\section*{The correlation factor of a solute in a bcc host: nine vacancy frequencies}

A solute atom in a bcc crystal moves when a vacancy on a neighbouring site changes places with it. After the exchange the vacancy sits where the solute came from, so the next exchange may undo the first. The correlation factor $f_2$ measures this loss. You will derive it from the jump frequencies of the vacancy near the solute. At each pause, cover the lines below it and write down your own prediction.

\subsection*{1. Sites, frequencies and premises}

Put the solute at the origin and measure coordinates in units of half the cubic lattice parameter. The sites of the crystal then have three odd or three even coordinates, and a vacancy jump changes each coordinate by $+1$ or $-1$. The shells around the solute that we need are these.

\begin{center}
\begin{tabular}{lll}
shell & typical site & number of sites\\
first & $(1,1,1)$ & 8\\
second & $(2,0,0)$ & 6\\
third & $(2,2,0)$ & 12\\
fourth & $(3,1,1)$ & 24\\
fifth & $(2,2,2)$ & 8
\end{tabular}
\end{center}

Each frequency $w$ is the rate of a vacancy jump to one particular neighbouring site:
\begin{itemize}
\item $w_2$: exchange with the solute;
\item $w_3,\ w_3',\ w_3''$: from the first shell to the second, third and fifth;
\item $w_4,\ w_4',\ w_4''$: the respective reverse jumps;
\item $w_5$: from the second shell to the fourth;
\item $w_0$: from the third or fifth shell to any site outside the first shell.
\end{itemize}

The derivation rests on four premises.
\begin{enumerate}
\item Solutes and vacancies are dilute. One vacancy at a time acts on the solute, and its jumps have no memory beyond its present position.
\item If the vacancy is lost, a fresh one arrives later. The next solute jump then has zero mean displacement, whatever the earlier jumps were.
\item A vacancy that makes a $w_0$ jump out of the third or fifth shell is counted as lost.
\item Returns after a $w_5$ jump are kept through one number $F$, defined in Section 4.
\end{enumerate}

\subsection*{2. From one angle to the correlation factor}

Let $\mathbf r_i$ be the $i$th displacement of the solute and $b$ its length. For $n$ jumps with total displacement $\mathbf R_n$, define
\begin{equation}
f_2=\lim_{n\to\infty}\frac{\langle \mathbf R_n^2\rangle}{n b^2}.
\end{equation}
The value $f_2=1$ belongs to jumps without correlation. Let $t$ be the mean cosine of the angle between two successive jumps.

\paragraph{Pause.} You know $t$ for neighbouring jumps. What is the mean cosine between jumps that are $j$ steps apart?

\paragraph{Answer.} After jump $i$ the vacancy sits at $-\mathbf r_i$ from the solute. A threefold rotation about this line leaves the crystal, the solute and the vacancy unchanged, so the mean of the next displacement lies along the line:
\begin{equation}
\langle \mathbf r_{i+1}\rangle_{\mathbf r_i}=t\,\mathbf r_i .
\end{equation}
By premise 1, earlier jumps add no further information. Repeating the step $j$ times gives $\langle \mathbf r_i\cdot\mathbf r_{i+j}\rangle=t^{\,j}b^2$.

Now expand the square. There are $n$ diagonal terms and $n-j$ pairs at separation $j$, each pair counted twice:
\begin{equation}
\frac{\langle \mathbf R_n^2\rangle}{n b^2}=1+2\sum_{j=1}^{n-1}\left(1-\frac{j}{n}\right)t^{\,j}.
\end{equation}
For $|t|<1$, which Section 5 establishes, the limit is a geometric series:
\begin{equation}
f_2=1+2\sum_{j=1}^{\infty}t^{\,j}=\frac{1+t}{1-t}.
\end{equation}
The task is now to find $t$.

\subsection*{3. A balance for the next displacement}

Let $\mathbf V(\mathbf s)$ be the mean displacement that the vacancy gives the solute at their next exchange, if the vacancy is now at $\mathbf s$. A vacancy that is lost contributes zero. An exchange from the first-shell site $\mathbf s$ moves the solute by $\mathbf s$.

\paragraph{Pause.} Which components of $\mathbf V$ can symmetry remove before any calculation?

\paragraph{Answer.} A symmetry operation of the crystal about the solute carries $\mathbf V(\mathbf s)$ along with $\mathbf s$. Therefore
\begin{align}
\mathbf V(1,1,1)&=g\,(1,1,1), & \mathbf V(2,0,0)&=(\alpha,0,0),\nonumber\\
\mathbf V(2,2,0)&=(\beta,\beta,0), & \mathbf V(2,2,2)&=\gamma\,(1,1,1).
\end{align}
For the second-shell site, reflections that reverse $y$ or $z$ leave the site in place, so these components vanish. For the third-shell site the reflection of $z$ removes the last component, and the interchange of $x$ and $y$ makes the other two equal.

After a solute jump the vacancy lies opposite to that jump. A positive $g$ thus means a mean displacement backwards, and
\begin{equation}
t=-g .
\end{equation}

\paragraph{Pause.} A vacancy at $(1,1,1)$ has eight possible jumps. Sort them by their destination, then predict the equation for $g$.

\paragraph{Answer.} One jump exchanges with the solute. Three lead to $(2,0,0)$, $(0,2,0)$ and $(0,0,2)$. Three lead to $(2,2,0)$, $(2,0,2)$ and $(0,2,2)$. One leads to $(2,2,2)$. The next jump takes a given path with probability equal to its rate divided by the total rate. Multiply the resulting mean by the total rate and take the $x$ component:
\begin{equation}
(w_2+3w_3+3w_3'+w_3'')\,g=w_2+w_3\alpha+2w_3'\beta+w_3''\gamma .
\end{equation}
The factor before $\alpha$ is 1, because two of the three second-shell sites have no $x$ component of $\mathbf V$. The factor before $\beta$ is 2, because one of the three third-shell sites has none.

\subsection*{4. What happens in the outer shells}

\paragraph{The third shell.} From $(2,2,0)$ two jumps return to the first shell, at $(1,1,1)$ and $(1,1,-1)$. At both sites $V_x=g$. The other six jumps have rate $w_0$ and contribute zero by premise 3. Hence
\begin{equation}
(2w_4'+6w_0)\beta=2w_4'g,\qquad
\beta=\frac{w_4'}{w_4'+3w_0}\,g .
\end{equation}

\paragraph{Pause.} Use the same reasoning at $(2,2,2)$. How many jumps return, and how many are losses?

\paragraph{Answer.} One returns and seven are losses, so
\begin{equation}
\gamma=\frac{w_4''}{w_4''+7w_0}\,g .
\end{equation}

\paragraph{The second shell.} From $(2,0,0)$ four jumps lead to the first-shell sites $(1,\pm1,\pm1)$, where $V_x=g$. Four lead to the fourth-shell sites $(3,\pm1,\pm1)$. Call the value of $V_x$ there $\delta$. Then
\begin{equation}
(w_4+w_5)\alpha=w_4g+w_5\delta .
\end{equation}
Premise 4 closes this equation by setting
\begin{equation}
\delta=(1-F)\alpha .
\end{equation}
The choice $F=1$ would discard all returns after a $w_5$ jump. The assumed value here is Le Claire's, $F=$ 0.512. Section 6 compares it with a value computed for equal frequencies.

\paragraph{Pause.} Insert the closure. Which rate is effectively reduced?

\paragraph{Answer.} The escape rate $w_5$ is replaced by $Fw_5$:
\begin{equation}
(w_4+w_5)\alpha-(1-F)w_5\alpha=w_4g,\qquad
\alpha=\frac{w_4}{w_4+Fw_5}\,g .
\end{equation}

\subsection*{5. The closed formula}

Insert $\alpha$, $\beta$ and $\gamma$ into the first-shell balance and collect the terms in $g$. It helps to name the part without $w_2$:
\begin{equation}
\begin{aligned}
H={}&3w_3+3w_3'+w_3''-\frac{w_3w_4}{w_4+Fw_5}\\
&-\frac{2w_3'w_4'}{w_4'+3w_0}-\frac{w_3''w_4''}{w_4''+7w_0}.
\end{aligned}
\end{equation}
The balance becomes $(w_2+H)g=w_2$. With $t=-g$,
\begin{equation}
t=-\frac{w_2}{w_2+H}.
\end{equation}
Written out with the chosen value of $F$, this is the nine-frequency result:
\begin{equation}
\begin{aligned}
f_2&=\frac{1+t}{1-t},\\
t&=-w_2\Big/\Big[w_2+3w_3+3w_3'+w_3''-\frac{w_3w_4}{w_4+0.512\,w_5}\\
&\qquad-\frac{2w_3'w_4'}{w_4'+3w_0}-\frac{w_3''w_4''}{w_4''+7w_0}\Big].
\end{aligned}
\end{equation}

\paragraph{Pause.} Can $f_2$ become negative for some choice of positive frequencies?

\paragraph{Answer.} No. Each of the fractions $w_4/(w_4+Fw_5)$, $w_4'/(w_4'+3w_0)$ and $w_4''/(w_4''+7w_0)$ is smaller than 1 for $F>0$. Thus $H>2w_3+w_3'>0$ and $-1<t<0$. This also justifies the geometric series in Section 2. Substitution of $t$ gives a shorter form:
\begin{equation}
f_2=\frac{H}{H+2w_2},\qquad 0<f_2<1 .
\end{equation}
If $w_2$ is small compared with $H$, the vacancy leaves or changes its side before the next exchange, and $f_2$ tends to 1. If $w_2$ is large compared with $H$, the same pair exchanges back and forth, and $f_2$ tends to 0.

\subsection*{6. A check with equal frequencies}

Set all frequencies equal. Now the full lattice problem can be solved without premises 3 and 4, which tests both closures.

Let $P_N(\mathbf s)$ be the probability that a free walk of $N$ jumps from the origin ends at $\mathbf s$. Define $V_x(\mathbf 0)=0$. The balance at every site is then
\begin{equation}
V_x(\mathbf s)=x\,P_1(\mathbf s)+\frac18\sum_{\mathbf e}V_x(\mathbf s+\mathbf e),
\end{equation}
where $\mathbf e$ runs over the eight jump vectors. The first term is the exchange with the solute. At the origin the equation holds because $V_x$ is odd in $x$.

\paragraph{Pause.} Iterate this equation. What does the term with $N-1$ averages describe?

\paragraph{Answer.} It describes a free walk of $N$ jumps that ends at $\mathbf s$, weighted with the $x$ component of its first jump. All $N$ jumps are interchangeable and their $x$ components sum to $x$, so each has the mean $x/N$. The solution that vanishes far away is
\begin{equation}
V_x(\mathbf s)=\sum_{N=1}^{\infty}\frac{x}{N}\,P_N(\mathbf s).
\end{equation}

The three coordinates change independently by $\pm1$, so $P_N$ is a product of three one-dimensional probabilities. With
\begin{equation}
u_k=\frac{1}{4^k}\binom{2k}{k},
\end{equation}
a one-dimensional walk ends at 1 after $2k-1$ steps with probability $u_k$. After $2k$ steps it ends at 0 with probability $u_k$ and at 2 with probability $u_kk/(k+1)$. Therefore
\begin{equation}
g=\sum_{k=1}^{\infty}\frac{u_k^3}{2k-1},\qquad
\alpha=\sum_{k=1}^{\infty}\frac{u_k^3}{k+1}.
\end{equation}
The first 300 terms give $g=$ 0.158 and $\alpha=$ 0.102. With $t=-g$ the correlation factor is 0.727.

For equal frequencies the second-shell relation reads $(1+F)\alpha=g$. The lattice sums thus correspond to $F=g/\alpha-1=$ 0.544, compared with the assumed 0.512.

\paragraph{Pause.} Will the closed formula, which discards returns from outside the third and fifth shells, give a larger or a smaller $f_2$ than the lattice sum?

\paragraph{Answer.} It gives the larger value, 0.741. In the formula $\beta/g=1/4$ and $\gamma/g=1/8$. The lattice sums give 0.388 and 0.245. The discarded returns would raise $g$ and so lower $f_2$.

\subsection*{7. Illustration: copper in $\alpha$-iron at 900 K}

Take a model of a Cu solute in bcc Fe. All energies below are assumed parameters, so the resulting correlation factor belongs to the model. Each frequency has the form $w=\nu\exp(-E/k_{\mathrm B}T)$, with one assumed common prefactor $\nu$, which cancels in $t$.

The assumed barriers are $E_0=$ 0.65 eV, $E_2=$ 0.50 eV, $E_3=$ 0.65 eV, $E_3'=$ 0.75 eV, $E_3''=$ 0.70 eV and $E_5=$ 0.70 eV. The vacancy is bound to the solute by an assumed $B_1=$ 0.20 eV in the first shell and $B_2=$ 0.15 eV in the second. Binding in the third and fifth shells is set to zero.

\paragraph{Pause.} Are the barriers of the return jumps still free to choose?

\paragraph{Answer.} No. A jump and its reverse share one saddle point, so their barriers differ by the energy difference of the end sites:
\begin{equation}
E_4=E_3-B_1+B_2,\quad E_4'=E_3'-B_1,\quad E_4''=E_3''-B_1 .
\end{equation}
These give 0.600 eV, 0.550 eV and 0.500 eV. The frequencies in units of $w_0$ follow.

\begin{center}
\begin{tabular}{llll}
$w_2$ & 6.92 & $w_4$ & 1.91\\
$w_3$ & 1.00 & $w_4'$ & 3.63\\
$w_3'$ & 0.275 & $w_4''$ & 6.92\\
$w_3''$ & 0.525 & $w_5$ & 0.525
\end{tabular}
\end{center}

Insertion into the formula for $H$ gives $H/w_0=$ 2.91. Since $w_2$ exceeds $H$, expect strong backward correlation. The result is
\begin{equation}
t=-0.704,\qquad f_2=0.174.
\end{equation}
Replacing the assumed $F$ by the equal-frequency value 0.544 changes this $f_2$ by less than 1 per cent. In the model, correlation reduces the mean square displacement of the copper atom to the fraction 0.174 of its value for the same number of uncorrelated jumps.

The plot below shows $f_2$ of this model against temperature, with the barriers, the binding energies and $F=$ 0.512 held fixed; the vertical line marks 900 K. On heating, $w_2$ falls relative to $H$ and $f_2$ rises, but it stays far below 1 over the whole range shown.

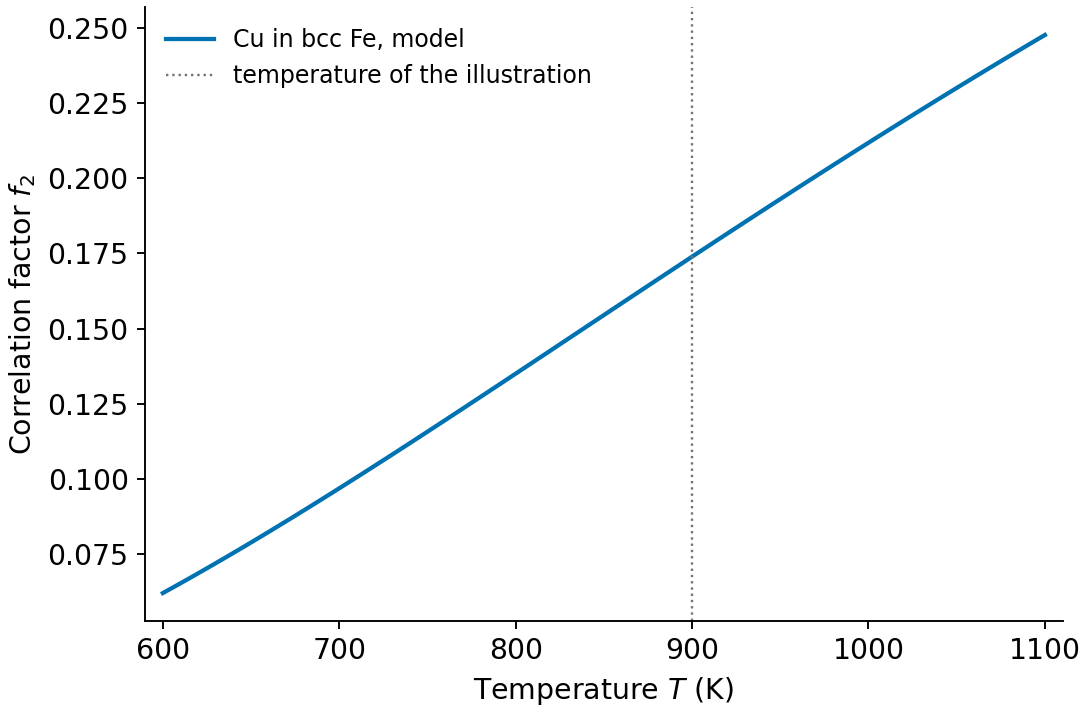

